Dear colleague,

At a fixed screening threshold, the exchange matrix of an insulator can be built with work proportional to the number N of basis functions, provided that its density matrix decays exponentially. I derive this for you in eight problems, the last of which applies it to a model of an alternating LiH chain.

I take a closed-shell system with real basis functions φ_m and orthonormal occupied orbitals ψ_i = Σ_m X_mi φ_m. The density matrix for one spin is D_ls = Σ_i X_li X_si. With κ the squared elementary charge divided by 4πε₀, the two-electron integrals are

(ml|sn) = κ ∫∫ φ_m(r) φ_l(r) φ_s(r′) φ_n(r′) / |r − r′| d³r d³r′.

I call (ml) the bra pair, (sn) the ket pair and the four indices together a quartet. The exchange matrix, which enters the Fock matrix as −K, and the exchange energy are

K_mn = Σ_ls (ml|sn) D_ls,   E_x = −Σ_mn D_mn K_mn.   (1)

I count ordered quartets and make no use of permutation symmetry, so that K contains N⁴ terms in all.

Problem 1. The Schwarz bound

Bound each term of K by quantities that carry two indices.

Solution. For real charge distributions f and f′, let (f|f′) be their Coulomb integral, including κ. With f̃(q) = ∫ f(r) exp(−iq·r) d³r, and with 4π/q² as the transform of 1/r,

(f|f) = (κ/2π²) ∫ |f̃(q)|²/q² d³q ≥ 0.

Hence (f − λf′|f − λf′) is non-negative for every real λ. Its discriminant as a quadratic in λ cannot be positive, which is the Schwarz inequality (f|f′)² ≤ (f|f)(f′|f′). Put f = φ_m φ_l and f′ = φ_s φ_n, and define Q_ml = √(ml|ml). Then |(ml|sn)| ≤ Q_ml Q_sn, and

|K_mn| ≤ Σ_ls W_mlsn,   W_mlsn = Q_ml |D_ls| Q_sn.   (2)

My screening rule is to keep a quartet if W ≥ τ and to drop it otherwise. The threshold τ is an energy.

Problem 2. The decay of Q

Let each centre R_m carry one normalised Gaussian, φ_m = (2a/π)^(3/4) exp(−a|r − R_m|²), with a common exponent a. Find the integrals and Q in terms of the distances r_ml = |R_m − R_l|.

Solution. With P the midpoint of the two centres,

a|r − R_m|² + a|r − R_l|² = 2a|r − P|² + a r_ml²/2.

The product φ_m φ_l is therefore exp(−a r_ml²/2) times a Gaussian of unit charge and exponent 2a, whose transform has the modulus exp(−q²/8a). After the angular integration in q, two such unit charges at a distance R have the Coulomb integral

(2κ/π) ∫₀^∞ exp(−q²/4a) [sin(qR)/(qR)] dq = κ erf(√a R)/R.

With R the distance between the midpoints of the bra and the ket pair, this gives

(ml|sn) = exp(−a r_ml²/2) exp(−a r_sn²/2) κ erf(√a R)/R.   (3)

For identical pairs I take the limit R → 0 and obtain

Q_ml = √U exp(−a r_ml²/2),   U = 2κ√(a/π).   (4)

The factors Q thus tie m to l and s to n. They contain no distance between bra and ket, so in (2) it is D_ls that has to tie the two pairs together.

Problem 3. Counting the quartets that are kept

Let the centres lie on a line, in a plane or in space (d = 1, 2 or 3), at least a distance b apart. As the premise for an insulator, let

|D_ls| ≤ C exp(−γ r_ls),   (5)

with C and γ > 0 independent of N. Bound the number of quartets kept and the range of the screened K.

Solution. Equations (4) and (5) give

W ≤ CU exp(−Φ),   Φ = a r_ml²/2 + γ r_ls + a r_sn²/2.

Define Λ = ln(CU/τ), and take τ small enough that Λ > 1. A quartet that is kept satisfies

Φ ≤ Λ.   (6)

The three parts of Φ are non-negative, so each is at most Λ. Thus r_ml and r_sn are at most r_Q = √(2Λ/a), and r_ls is at most r_D = Λ/γ.

To count centres, surround each with a d-dimensional ball of radius b/2. These balls do not overlap, and those whose centres lie within r of a given centre fit into a ball of radius r + b/2. Comparing volumes, the number ν(r) of such centres obeys ν(r) ≤ (1 + 2r/b)^d. I therefore define

p = (1 + 2r_Q/b)^d,   w = (1 + 2r_D/b)^d.

There are N choices of m, at most p choices of l for each m, at most w of s for each l, and at most p of n for each s. Consequently

number of quartets kept ≤ N p² w.   (7)

For large Λ, each bra pair meets O([Λ/(γb)]^d) ket centres s, and each of these brings O([Λ/(ab²)]^(d/2)) partners n. Neither number depends on N. The total is O(N Λ^(2d)).

For the range of K, combine the triangle inequality r_mn ≤ r_ml + r_ls + r_sn with (6), solved for r_ls:

r_mn ≤ Λ/γ + [r_ml − a r_ml²/(2γ)] + [r_sn − a r_sn²/(2γ)].

Each bracket has its maximum γ/(2a) at the distance γ/a. The screened K_mn therefore vanishes beyond

r_K = Λ/γ + γ/a,   (8)

and the number of its nonzero elements is O(N) as well.

Problem 4. Finding those quartets in O(N) steps

Testing every s against every bra pair would take a number of tests proportional to N², in spite of (7). Arrange the loops so that the tests are O(N) too. Assume that the elements of D with U|D_ls| ≥ τ are supplied row by row; the work of producing D is not part of the count.

Solution. I prepare two sorted lists for each centre.

The pair list of s holds the centres n within r_Q, in order of decreasing Q_sn. It has at most p entries, and I call its leading value Q̂_s; in our basis Q̂_s = Q_ss = √U. To make these lists, distribute the centres over cells of edge r_Q and search the cell of s and the adjoining cells. With a constant access time per cell, this takes O(Np) steps.

The density list of l holds the centres s with U|D_ls| ≥ τ, in order of decreasing |D_ls| Q̂_s. By (5) it has at most w entries. Sorting all lists of both kinds takes O(N[p ln p + w ln w]) steps.

For each bra pair (ml) in the pair lists, you then proceed as follows.

(a) Go down the density list of l. Leave it at the first s with Q_ml |D_ls| Q̂_s < τ.

(b) For each s admitted in (a), go down the pair list of s. Leave it at the first n with Q_ml |D_ls| Q_sn < τ.

(c) For each n admitted in (b), evaluate (3) and add (ml|sn) D_ls to K_mn.

I use the names ONX (order-N exchange) and LinK (linear exchange K) for builds organised by such presorted loops with early exits. No quartet with W ≥ τ is lost at an exit, because the tested quantity cannot rise further down a list and because Q̂_s bounds every Q_sn.

Suppose that a bra pair admits B centres s and keeps A quartets. Loop (a) makes at most B + 1 tests. Loop (b) makes A successful tests and at most B unsuccessful ones. Each admitted s yields at least one quartet, the one at the head of its pair list, so B ≤ A. The bra pair thus costs at most three tests for each quartet kept, plus one further test. Summing over at most Np bra pairs,

number of tests ≤ Np(1 + 3wp).   (9)

Each integral (3) takes a fixed amount of work. Lists, tests and integrals together therefore take O(N) steps at fixed τ.

Problem 5. The error of the screening

Show that the dropped terms cause an error in E_x per basis function that is bounded independently of N.

Solution. Let δK be the sum of the dropped terms. A dropped quartet obeys both W < τ and W ≤ CU exp(−Φ). For 0 < η < 1 I apply the first bound to W^(1−η) and the second to W^η:

W ≤ τ^(1−η) (CU)^η exp(−ηΦ) = τ exp(ηΛ) exp(−ηΦ).

Choose η = 1/Λ, so that exp(ηΛ) is Euler's number e. The right side is positive, so extending its sum to all quartets with a given m preserves the bound. Summing over n, then s, then l gives

Σ_n |δK_mn| ≤ e τ Z_Q² Z_D,   (10)

where Z_Q is an upper bound on Σ_l exp(−a r_ml²/(2Λ)) for every m, and Z_D is one on Σ_s exp(−γ r_ls/Λ) for every l. Since |D_mn| ≤ C, equation (1) yields

|δE_x|/N ≤ C e τ Z_Q² Z_D.   (11)

For a function f(r) that decreases to zero, the sum of f over the centres equals ∫₀^∞ ν(r) [−f′(r)] dr. Insert ν(r) ≤ (1 + 2r/b)^d and measure r in units of r_Q or r_D. This gives Z_Q = O([Λ/(ab²)]^(d/2)) and Z_D = O([Λ/(γb)]^d), independently of N. The error per function is thus O(τ Λ^(2d)), which tends to zero with τ. A prescribed error per function can be met with one threshold for all N, and the O(N) count holds at that accuracy.

For a chain of equal spacing b, introduce g = γb and β = ab²/2. The sum for Z_D is geometric. In the sum for Z_Q, each term away from the origin is smaller than the integral over the adjoining unit interval on the side of the origin. I may therefore take

Z_D = coth(g/(2Λ)),   Z_Q = 1 + √(πΛ/β).   (12)

Problem 6. The decay rate of a two-site chain

Take an infinite chain of orthonormal site functions at spacing b. Its model Fock matrix F has the site energies +Δ/2 on even sites and −Δ/2 on odd sites, and the element −t between neighbours, with Δ > 0 and t > 0. There are two electrons per pair of sites. Find D and the singularities that govern its decay.

Solution. Write F = (Δ/2)σ + T, where σ is diagonal with elements (−1)^l and T is the hopping matrix. Since T connects sites of opposite parity, σT + Tσ = 0, and

F² = Δ²/4 + T².

On the wave exp(ilθ), where θ is the wavenumber times b, T has the eigenvalue −2t cos θ. The matrix σ turns this wave into the one with θ + π, for which the eigenvalue of T has the opposite sign. In the space of these two waves F is traceless, so the bands are ±E(θ), with

E(θ) = √(Δ²/4 + 4t² cos²θ).

The gap lies at θ = π/2 and equals Δ. The electrons fill the lower band, so D is the projector onto negative eigenvalues: D = (1 − FG)/2 with G = (F²)^(−1/2). The elements of G depend on the offset j between the sites:

G(j) = (1/2π) ∫ exp(ijθ)/E(θ) dθ, over −π ≤ θ ≤ π.

Because E is even and has the period π, G(−j) = G(j), and G(j) vanishes for odd j. Multiplying out FG gives

D(l, l+j) = δ_j0/2 − (−1)^l (Δ/4) G(j) + (t/2)[G(j−1) + G(j+1)].   (13)

The integrand of G has branch points where E² = 0, that is, where cos θ = ±iΔ/(4t). Since cos(π/2 + iy) = −i sinh y, they lie at θ = ±π/2 ± ig, with g given by

sinh g = sinh(γb) = Δ/(4t).   (14)

For j > 0, Cauchy's theorem lets me raise the path of integration by any y < g, the two end pieces cancelling by periodicity. This extracts a factor exp(−yj) from G(j). The next problem shows that the limiting rate g itself can be used, as the notation g = γb anticipates.

Problem 7. The prefactor

Prove that this chain satisfies (5) with C = 1 and with γ from (14), and that no larger γ will do.

Solution. Put x = exp(−2g). By (14), E² factorises:

E² = 4t²(sinh²g + cos²θ) = t² exp(2g) [1 + x exp(2iθ)] [1 + x exp(−2iθ)].

I use the binomial series (1 − z)^(−1/2) = Σ_k c_k z^k, with c_k = (2k)!/(4^k k!²) and k running from 0 to ∞. Here c_0 = 1 and c_(k+1)/c_k = (2k + 1)/(2k + 2), so the c_k are positive and decreasing. Expanding both factors of 1/E and collecting the Fourier coefficient gives, for whole numbers h ≥ 0,

G(2h) = [exp(−g)/t] (−x)^h Σ_k c_k c_(k+h) x^(2k).

For even offsets with h ≥ 1, insert this into (13) and use [Δ/(4t)] exp(−g) = (1 − x)/2:

|D(l, l+2h)| = ½ (1 − x) x^h Σ_k c_k c_(k+h) x^(2k).   (15)

Since c_(k+h) ≤ c_h, the sum is at most c_h/√(1 − x²). With (1 − x)/(1 + x) = tanh g, it follows that

|D(l, l+2h)| ≤ ½ √(tanh g) c_h exp(−2hg).

For odd offsets, (13) gives

D(l, l+2h+1) = ½ exp(−g) (−x)^h Σ_k c_k x^k [x^k c_(k+h) − x^(k+1) c_(k+h+1)].   (16)

Each bracket is positive, and c_k x^k ≤ 1. Replacing c_k x^k by 1 leaves a telescoping sum equal to c_h, so

|D(l, l+2h+1)| ≤ ½ c_h exp(−(2h + 1)g).

Finally, the diagonal elements of a projector lie between 0 and 1, and D is symmetric. For every offset, therefore,

|D(l, l+j)| ≤ exp(−g|j|),   (17)

which is (5) with C = 1.

For the converse, keep the term k = 0 of (15). The product h c_h increases from ½ at h = 1, so |D(l, l+2h)| ≥ (1 − x) exp(−2hg)/(4h). No exponential with a rate above g can bound this for all h.

Problem 8. The alternating LiH chain

Model the chain by one valence function per atom, with Li on the even sites and H on the odd sites. Take the integrals from the Gaussians of Problem 2. Take D from Problem 6, which means treating the site functions as orthonormal in the density matrix. The assumed parameters are Δ = 5 eV, t = 2 eV, b = 1.6 Å and a = 1.5 Å⁻², and the results are those of this model. Find the decay rate, the work and the error for a segment of N sites that carries the D of the infinite chain. Then examine the role of the gap.

Solution. The bounds of Problems 3 to 5 use no property of D other than (5), so they apply with C = 1. Equation (14) gives g = 0.590, hence γ = 0.369 Å⁻¹ and a decay length 1/γ = 2.71 Å. At offsets of 1, 10 and 20 bonds, (15) and (16) give |D| = 0.240, 2.44 × 10⁻⁴ and 4.79 × 10⁻⁷. The corresponding bounds (17) are 0.554, 0.00274 and 7.48 × 10⁻⁶. The Gaussians have U = 19.9 eV and β = 1.92.

On a chain I can sharpen (7) by counting the solutions of (6) directly. With the offsets u = l − m, j = s − l and v = n − s, that condition reads

β(u² + v²) + g|j| ≤ Λ.

The number of quartets kept per site is therefore at most

M = Σ_uv {2 floor([Λ − β(u² + v²)]/g) + 1},   (18)

where the sum covers the whole numbers u and v with β(u² + v²) ≤ Λ. Treating the offsets as continuous, with ρ² = u² + v², gives the volume of the same region:

V = ∫ 2πρ · 2(Λ − βρ²)/g dρ = πΛ²/(βg), over 0 ≤ ρ ≤ √(Λ/β).

This displays the power Λ^(2d) for d = 1. For three thresholds, (18), the volume and the error bound (11) with (12) give:

τ = 10⁻⁴ eV: Λ = 12.2, M = 429, V = 413, |δE_x|/N ≤ 0.336 eV

τ = 10⁻⁶ eV: Λ = 16.8, M = 777, V = 783, |δE_x|/N ≤ 0.00604 eV

τ = 10⁻⁸ eV: Λ = 21.4, M = 1293, V = 1271, |δE_x|/N ≤ 9.44 × 10⁻⁵ eV

In each case V agrees with M to within a tenth. Going from the first threshold to the last lowers the error bound by a factor of 3560 and raises the bound on the number of integrals by a factor of 3.01.

Now fix τ = 10⁻⁶ eV. The gap enters the count through g in (18). With an assumed smaller gap of 1 eV and the other parameters unchanged, g falls to 0.125 and M rises to 3653. At Δ = 0 the occupied waves are those with |θ| < π/2, and integrating exp(ijθ)/(2π) over them gives

D(l, l+j) = sin(πj/2)/(πj) for j ≠ 0.

The quartets (ll|ss) with odd offset then have W = U/(π|j|), and they are kept out to |j| = U/(πτ) = 6.33 × 10⁶. A gapless segment shorter than this, with N even, keeps at least N²/2 quartets.

Return to Δ = 5 eV and take N = 1000 sites, for which the unscreened K has 1.00 × 10¹² terms. If you screened with the factors Q alone, replacing |D_ls| by its bound 1, you would keep Σ_uv (N − |u|)(N − |v|) = 2.49 × 10⁷ quartets, with u and v as in (18). That number grows quadratically with N. With the density in the test, the ket centre s lies within r_D = 45.6 Å of l, and by (8) the screened K vanishes beyond r_K = 45.8 Å. The presorted loops then evaluate at most NM = 7.77 × 10⁵ integrals, fewer by a factor of at least 32.1. For a segment of any length, the model LiH chain needs at most 1554 integrals per LiH unit, with an exchange-energy error of at most 12.1 meV per unit.

The bound NM rises with slope one when I plot the number of quartets against N on logarithmic axes at τ = 10⁻⁶ eV, whereas the count with Q alone approaches slope two and the unscreened count has slope four. Narrowing the gap from 5 eV to 1 eV, with t, b and a fixed, lifts the bound by a factor of 4.70 but leaves its slope unchanged. For short segments the bounds lie above the count with Q alone, because M includes offsets that reach past the ends of the segment.

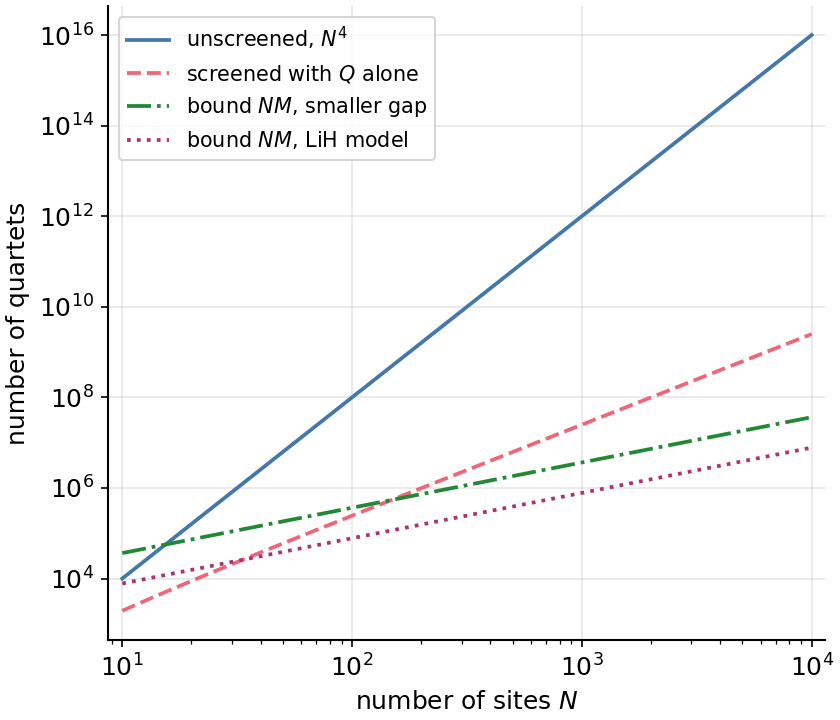

